Wigner function of the thermal harmonic oscillator

A harmonic oscillator of mass m and angular frequency ω in the canonical state at temperature T has the Wigner function

  W(x,p) = [tanh(u)/(πħ)] exp[−2 tanh(u) H(x,p)/(ħω)],  u = ħω/(2k_BT),   (1)

where H(x,p) = p²/(2m) + mω²x²/2 is the classical energy at the phase-space point (x,p). This is a Boltzmann Gaussian at an effective temperature given by k_BT_eff = (ħω/2) coth(u), and the state has the purity tanh(u).

1. Premises and conventions

The system. One coordinate x ranges over the whole real line. The operators obey [x̂, p̂] = iħ, and the Hamiltonian is

  Ĥ = p̂²/(2m) + mω²x̂²/2,   (2)

with constant m > 0 and ω > 0. Symbols with a hat are operators; x, p and H without a hat are ordinary numbers.

The state. The density operator is the canonical one,

  ρ̂ = exp(−βĤ)/Z,  Z = Tr exp(−βĤ),  β = 1/(k_BT),   (3)

with 0 < T < ∞. The surroundings enter through the value of β, and Ĥ contains no term that couples the oscillator to them. Equations (2) and (3) set the range of validity of (1). Zero temperature is reached as a limit.

Abbreviations. We use a length ℓ and two dimensionless inverse temperatures:

  ℓ² = ħ/(mω),  s = βħω,  u = s/2.   (4)

The Wigner function. Position states are normalised as ⟨x₁|x₂⟩ = δ(x₁ − x₂), momentum states as ⟨x|p⟩ = (2πħ)^(−1/2) exp(ipx/ħ), and the density matrix is written ρ(x₁,x₂) = ⟨x₁|ρ̂|x₂⟩. The Wigner function is defined by

  W(x,p) = [1/(2πħ)] ∫ dy exp(−ipy/ħ) ρ(x + y/2, x − y/2).   (5)

Here x = (x₁ + x₂)/2 is the centre of the two arguments and y = x₁ − x₂ is their difference. The change of variables from (x₁,x₂) to (x,y) has a Jacobian of magnitude 1. Integrals without limits run from −∞ to ∞.

Two standard integrals are used. For real a > 0 and any complex b,

  ∫ dy exp(−ay² + by) = √(π/a) exp[b²/(4a)],   (6)

and, in the sense of distributions,

  ∫ dp exp(−ipy/ħ) = 2πħ δ(y).   (7)

Differentiating (6) with respect to a at b = 0 shows that a normalised Gaussian proportional to exp(−ay²) has the variance 1/(2a).

2. What the definition implies

The following properties fix how averages and the purity are read from W.

W is real. Since ρ̂ is Hermitian, the complex conjugate of ρ(x + y/2, x − y/2) is ρ(x − y/2, x + y/2). Conjugating (5) and substituting y → −y therefore returns (5).

W yields the position distribution. Integrate (5) over p. By (7) the p integral produces 2πħ δ(y), which sets y = 0:

  ∫ dp W(x,p) = ρ(x,x).   (8)

A further integration over x gives ∫∫ dx dp W = Tr ρ̂ = 1. With the prefactor chosen in (5), W is thus normalised with respect to the measure dx dp.

W yields the momentum distribution. Integrate (5) over x and return to the variables x₁ and x₂:

  ∫ dx W(x,p) = [1/(2πħ)] ∫∫ dx₁ dx₂ exp[−ip(x₁ − x₂)/ħ] ρ(x₁,x₂) = ⟨p|ρ̂|p⟩.   (9)

The last step uses ⟨p|x₁⟩⟨x₂|p⟩ = exp[−ip(x₁ − x₂)/ħ]/(2πħ) and the completeness of the position states. By (8) and (9), the quantum averages of x̂² and p̂², and hence of Ĥ, equal the averages of x², p² and H(x,p) taken with the weight W.

W yields the purity. The purity is defined as μ = Tr ρ̂². Write W² as the product of two copies of (5), with integration variables y and y′. The p integral gives 2πħ δ(y + y′), which sets y′ = −y, so

  ∫∫ dx dp W² = [1/(2πħ)] ∫∫ dx dy ρ(x + y/2, x − y/2) ρ(x − y/2, x + y/2).

In the variables x₁ and x₂ the double integral on the right is ∫∫ dx₁ dx₂ ρ(x₁,x₂) ρ(x₂,x₁), which is Tr ρ̂². Hence

  μ = 2πħ ∫∫ dx dp W(x,p)².   (10)

3. The thermal kernel as a path integral

Equation (5) requires the density matrix. We first calculate the unnormalised kernel

  G(x₁,x₂;s) = ⟨x₁|exp(−βĤ)|x₂⟩.

The potential in (2) is continuous and bounded below, so the Feynman–Kac formula applies. It expresses G as an integral over paths x(τ) that start at x₂ at imaginary time τ = 0 and end at x₁ at τ = βħ. Each path has the weight exp(−S/ħ), where the Euclidean action is

  S = ∫ dτ [(m/2)(dx/dτ)² + (mω²/2)x²],  with τ from 0 to βħ.

Introduce σ = ωτ, which runs from 0 to s, and let a prime denote d/dσ. Both terms of the action then carry the factor mω/2, and mω/ħ = 1/ℓ². This gives

  G = ∫ Dx exp(−S/ħ),  S/ħ = [1/(2ℓ²)] ∫₀ˢ dσ (x′² + x²).   (11)

The action is stationary on the path x_c that obeys the Euler–Lagrange equation x_c″ = x_c. The solution with x_c(0) = x₂ and x_c(s) = x₁ is

  x_c(σ) = [x₂ sinh(s − σ) + x₁ sinh(σ)]/sinh(s).   (12)

Write any other path with these end points as x = x_c + η, where η(0) = η(s) = 0. Because the action is quadratic, it splits into the action of x_c, the action of η and a cross term. Integration by parts shows that the cross term vanishes:

  ∫₀ˢ dσ (x_c′η′ + x_cη) = x_c′(s)η(s) − x_c′(0)η(0) + ∫₀ˢ dσ (x_c − x_c″)η = 0.

The boundary terms are zero because η vanishes at both ends, and the remaining integral is zero by the Euler–Lagrange equation. The path integral over η contains neither x₁ nor x₂, in its action or in its boundary conditions. It is therefore a function A(s), and

  G(x₁,x₂;s) = A(s) exp(−Φ),  Φ = S[x_c]/ħ.   (13)

To evaluate Φ, note that x_c″ = x_c implies (x_c x_c′)′ = x_c′² + x_c². The integrand of (11) is a total derivative on this path, so

  Φ = [x₁ x_c′(s) − x₂ x_c′(0)]/(2ℓ²).

Differentiating (12) gives the slopes at the two ends:

  x_c′(s) = [x₁ cosh(s) − x₂]/sinh(s),
  x_c′(0) = [x₁ − x₂ cosh(s)]/sinh(s).

Inserting them, we obtain

  Φ = [(x₁² + x₂²) cosh(s) − 2x₁x₂]/[2ℓ² sinh(s)].   (14)

4. The prefactor

The operator exp(−βĤ) has the β derivative −Ĥ exp(−βĤ) and tends to the identity as β → 0. In the position representation, Ĥ/(ħω) = −(ℓ²/2) ∂²/∂x² + x²/(2ℓ²). The kernel therefore obeys the Bloch equation

  ∂G/∂s = (ℓ²/2) ∂²G/∂x₁² − [x₁²/(2ℓ²)] G,   (15)

with the initial condition G → δ(x₁ − x₂) as s → 0. These two conditions determine A(s). Insert (13) into (15) and divide by G:

  d(ln A)/ds − ∂Φ/∂s = (ℓ²/2)(∂Φ/∂x₁)² − (ℓ²/2) ∂²Φ/∂x₁² − x₁²/(2ℓ²).

From (14), the derivatives are

  ∂Φ/∂x₁ = [x₁ cosh(s) − x₂]/[ℓ² sinh(s)],
  ∂²Φ/∂x₁² = coth(s)/ℓ²,
  ∂Φ/∂s = −[x₁² + x₂² − 2x₁x₂ cosh(s)]/[2ℓ² sinh²(s)].

With cosh²(s) − sinh²(s) = 1, the first and third terms on the right combine to

  (ℓ²/2)(∂Φ/∂x₁)² − x₁²/(2ℓ²) = [x₁² + x₂² − 2x₁x₂ cosh(s)]/[2ℓ² sinh²(s)].

This equals −∂Φ/∂s, so the terms containing x₁ and x₂ cancel between the two sides. What remains is d(ln A)/ds = −(1/2) coth(s), whose solution is A = C/√sinh(s) with a constant C.

To find C, use cosh(s) − 1 = sinh(s) tanh(s/2) to rewrite (14) as

  Φ = (x₁ − x₂)²/[2ℓ² sinh(s)] + (x₁² + x₂²) tanh(s/2)/(2ℓ²).

As s → 0 at fixed x₁ and x₂, the second term goes to zero. The first makes exp(−Φ) a Gaussian in x₁ − x₂ whose width shrinks to zero and whose area, by (6), is √[2πℓ² sinh(s)]. Thus G tends to C √(2πℓ²) δ(x₁ − x₂), and the initial condition requires C = 1/√(2πℓ²). The complete kernel is

  G(x₁,x₂;s) = [2πℓ² sinh(s)]^(−1/2) exp(−Φ),   (16)

with Φ given by (14).

5. The density matrix in centre and difference coordinates

Put x₁ = x + y/2 and x₂ = x − y/2, as (5) requires. Then

  x₁² + x₂² = 2x² + y²/2,  2x₁x₂ = 2x² − y²/2,

and the numerator of (14) becomes 2x²[cosh(s) − 1] + (y²/2)[cosh(s) + 1]. Since s = 2u, the double-angle formulas read

  cosh(s) − 1 = 2 sinh²(u),
  cosh(s) + 1 = 2 cosh²(u),
  sinh(s) = 2 sinh(u) cosh(u).

Dividing the first two by the third gives tanh(u) and coth(u), so the exponent separates:

  Φ = x² tanh(u)/ℓ² + y² coth(u)/(4ℓ²).   (17)

The partition function is the integral of the kernel along its diagonal y = 0. By (6), with a = tanh(u)/ℓ² and b = 0,

  Z = [2πℓ² sinh(2u)]^(−1/2) [πℓ² coth(u)]^(1/2) = 1/[2 sinh(u)].   (18)

The last step uses coth(u)/[2 sinh(2u)] = 1/[4 sinh²(u)]. When (16) is divided by Z, the factor containing sinh(2u) cancels, and the normalised density matrix is

  ρ(x + y/2, x − y/2) = [tanh(u)/(πℓ²)]^(1/2) exp[−x² tanh(u)/ℓ²] exp[−y² coth(u)/(4ℓ²)].   (19)

The first exponential is the shape of the position distribution. The second describes how the off-diagonal elements fall off with the separation y.

6. The Wigner transform

In (5) the Fourier integral acts on the last factor of (19). Apply (6) with a = coth(u)/(4ℓ²) and b = −ip/ħ. Then π/a = 4πℓ² tanh(u) and b²/(4a) = −p²ℓ² tanh(u)/ħ², so

  ∫ dy exp(−ipy/ħ) exp[−y² coth(u)/(4ℓ²)] = [4πℓ² tanh(u)]^(1/2) exp[−p²ℓ² tanh(u)/ħ²].

The three prefactors, from (5), from (19) and from this integral, multiply to

  [1/(2πħ)] · [tanh(u)/(πℓ²)]^(1/2) · [4πℓ² tanh(u)]^(1/2) = tanh(u)/(πħ).

The exponents in x and in p both carry the factor tanh(u), and we arrive at

  W(x,p) = [tanh(u)/(πħ)] exp[−tanh(u) (x²/ℓ² + p²ℓ²/ħ²)].   (20)

Finally, the definition of ℓ in (4) gives

  x²/ℓ² + p²ℓ²/ħ² = mωx²/ħ + p²/(mħω) = 2H(x,p)/(ħω).

Inserting this into (20) proves (1). The function is positive at every phase-space point and constant on each ellipse of constant classical energy.

7. Effective temperature and second moments

The classical canonical distribution of the same oscillator at a temperature T′ is proportional to exp[−H/(k_BT′)]. By (6), the x integral of this exponential is √[2πk_BT′/(mω²)] and the p integral is √(2πmk_BT′). Their product is 2πk_BT′/ω, so the normalised distribution is [ω/(2πk_BT′)] exp[−H/(k_BT′)].

Its exponent agrees with that of (1) when T′ takes the value T_eff defined by

  k_BT_eff = (ħω/2) coth(u).   (21)

The prefactors then agree as well, because ω/(2πk_BT_eff) = tanh(u)/(πħ). Hence

  W(x,p) = [ω/(2πk_BT_eff)] exp[−H(x,p)/(k_BT_eff)].   (22)

T is the temperature in the density operator (3), while T_eff measures the width of its Wigner function and depends on ω as well as on T.

By (8) and (9), the variances of the Gaussian (20) are the quantum variances. The means of x and p vanish by symmetry, and the rule that exp(−ay²) has the variance 1/(2a) gives

  ⟨x²⟩ = [ħ/(2mω)] coth(u) = k_BT_eff/(mω²),
  ⟨p²⟩ = (mħω/2) coth(u) = mk_BT_eff.   (23)

The mean potential and kinetic energies are each k_BT_eff/2, so ⟨Ĥ⟩ = k_BT_eff. The partition function (18) gives the same energy, since −∂(ln Z)/∂β = (ħω/2) d[ln sinh(u)]/du = (ħω/2) coth(u). With the Bose occupation number n̄ = 1/[exp(2u) − 1] we have coth(u) = 2n̄ + 1, so this energy can also be written as ħω(n̄ + 1/2).

For u > 0 we have tanh(u) < 1. We also have tanh(u) < u, because both sides vanish at u = 0 and the slope 1/cosh²(u) is less than 1. Therefore

  k_BT_eff > ħω/2  and  T_eff > T.

Each bound is approached in one limit. At high temperature, u → 0, the Taylor series gives

  T_eff/T = u coth(u) = 1 + u²/3 + O(u⁴),   (24)

so the ratio tends to 1 and (22) goes over into the classical distribution at T. At low temperature, u → ∞, tanh(u) tends to 1 and W tends to [1/(πħ)] exp[−2H/(ħω)]. In this limit (19) factorises as ψ₀(x₁)ψ₀(x₂), because x² + y²/4 = (x₁² + x₂²)/2. Here ψ₀(x) = (πℓ²)^(−1/4) exp[−x²/(2ℓ²)] is the ground-state wave function.

8. Purity

Insert (20) into (10). Squaring W doubles the exponent, and (6) gives √[πℓ²/(2 tanh(u))] for the x integral and √[πħ²/(2ℓ² tanh(u))] for the p integral. Their product is πħ/[2 tanh(u)], so

  μ = 2πħ · [tanh(u)/(πħ)]² · πħ/[2 tanh(u)] = tanh(u).   (25)

The energy eigenstates give an independent check. The levels are ħω(n + 1/2) with n = 0, 1, 2, …, and their canonical probabilities are w_n = (1 − q)qⁿ with q = exp(−2u). Summing the geometric series,

  Σ w_n² = (1 − q)²/(1 − q²) = (1 − q)/(1 + q) = tanh(u).

The state is therefore mixed at every T > 0. Its purity decreases monotonically from 1 toward 0 as T rises.

With the standard deviations Δx = √⟨x²⟩ and Δp = √⟨p²⟩, equation (23) gives Δx Δp = (ħ/2) coth(u). Comparing with (21) and (25),

  μ = ħ/(2 Δx Δp) = ħω/(2k_BT_eff).   (26)

For this state, the purity is the ratio of the Heisenberg bound ħ/2 to the uncertainty product.

9. Illustration: Einstein-model mean-square displacement in aluminium

The model. We assume that each atom, of mass m, is bound to a fixed lattice site by an isotropic harmonic potential. All atoms have the same frequency ω_E, which is independent of temperature, and they are not coupled to one another. The Einstein temperature is defined by k_Bθ_E = ħω_E, so u = θ_E/(2T).

The Hamiltonian of one atom is a sum of three commuting copies of (2), one for each Cartesian direction. Its density operator is then a tensor product, and its Wigner function is a product of three factors (1). The variances of the three components of the displacement vector r add, and the purities multiply. From (23) and (25),

  ⟨r²⟩ = 3⟨x²⟩ = [3ħ²/(2mk_Bθ_E)] coth[θ_E/(2T)],  μ_atom = tanh³[θ_E/(2T)].   (27)

The factor in front of coth is the zero-point value ⟨r²⟩₀. The classical distribution at T gives ⟨r²⟩_cl = 3k_BT/(mω_E²), and by (23) the ratio ⟨r²⟩/⟨r²⟩_cl equals T_eff/T.

The frequency. We assume that ω_E is the frequency for which the Einstein model and the Debye model have the same mean-square displacement in the high-temperature limit. The Debye model has the normalised spectrum g(ω) = 3ω²/ω_D³ for 0 < ω ≤ ω_D, with ħω_D = k_Bθ_D.

For identical atoms, the normal coordinates follow from the displacements by an orthogonal transformation, which preserves the sum of squares. The mean-square displacement per atom and direction is thus the average of (23) over g. At high temperature, (24) shows that a mode contributes k_BT/(mω²). The matching condition becomes

  1/ω_E² = ∫ dω g(ω)/ω² = 3/ω_D²,  with ω from 0 to ω_D,

and therefore

  θ_E = θ_D/√3.   (28)

The numbers below rest on this assumed matching and are those of the model.

The inputs. We take the atomic mass m = 26.98 amu and the Debye temperature of fcc aluminium, θ_D = 428 K (compiled value, listed by Wikipedia, with no temperature of determination stated). Equation (28) gives θ_E = 247 K, which corresponds to ħω_E = 21.3 meV. The zero-point value in (27) is ⟨r²⟩₀ = 0.0109 Å².

The result. At T = 300 K we have u = 0.412. The Wigner function of each Cartesian component is the Gaussian (22) with T_eff = 317 K. Its purity is tanh(u) = 0.390, and the purity of the three-dimensional motion of one atom is 0.0593.

The variance along one direction is ⟨x²⟩ = 0.00933 Å². The mean-square displacement is

  ⟨r²⟩ = 0.0280 Å²,

which is a root-mean-square displacement of 0.167 Å. It is 2.56 times the zero-point value, and it exceeds the classical value of the same model, ⟨r²⟩_cl = 0.0265 Å², by 5.6 percent.

The mean-square displacement (27), plotted against T for m = 26.98 amu and θ_E = 247 K, levels off on cooling at the zero-point value of 0.0109 Å², while the classical line falls to zero. The two limiting forms cross at T = θ_E/2 = 124 K, where u = 1. At higher temperatures ⟨r²⟩ approaches the classical line from above, as T_eff/T tends to 1.

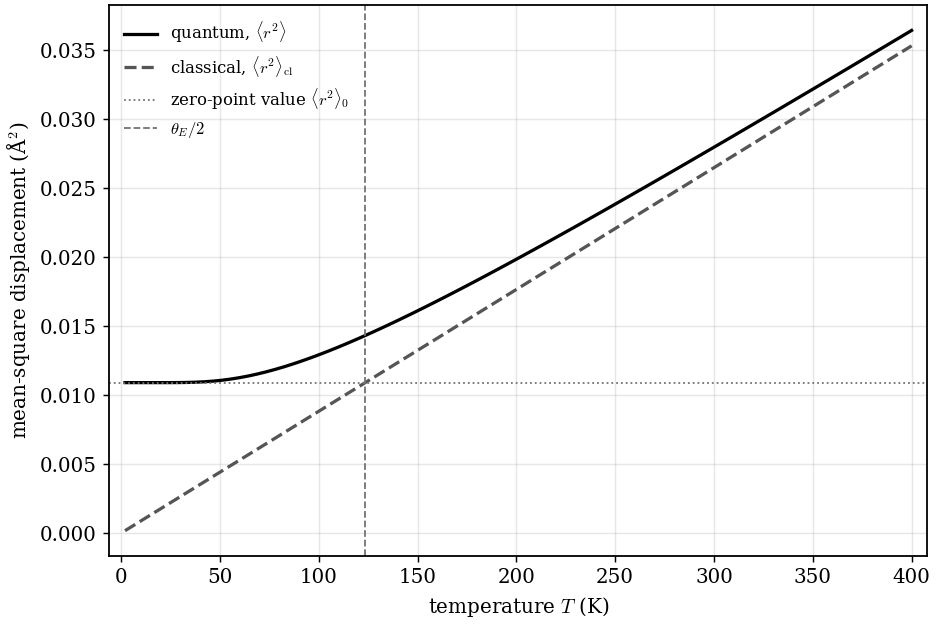

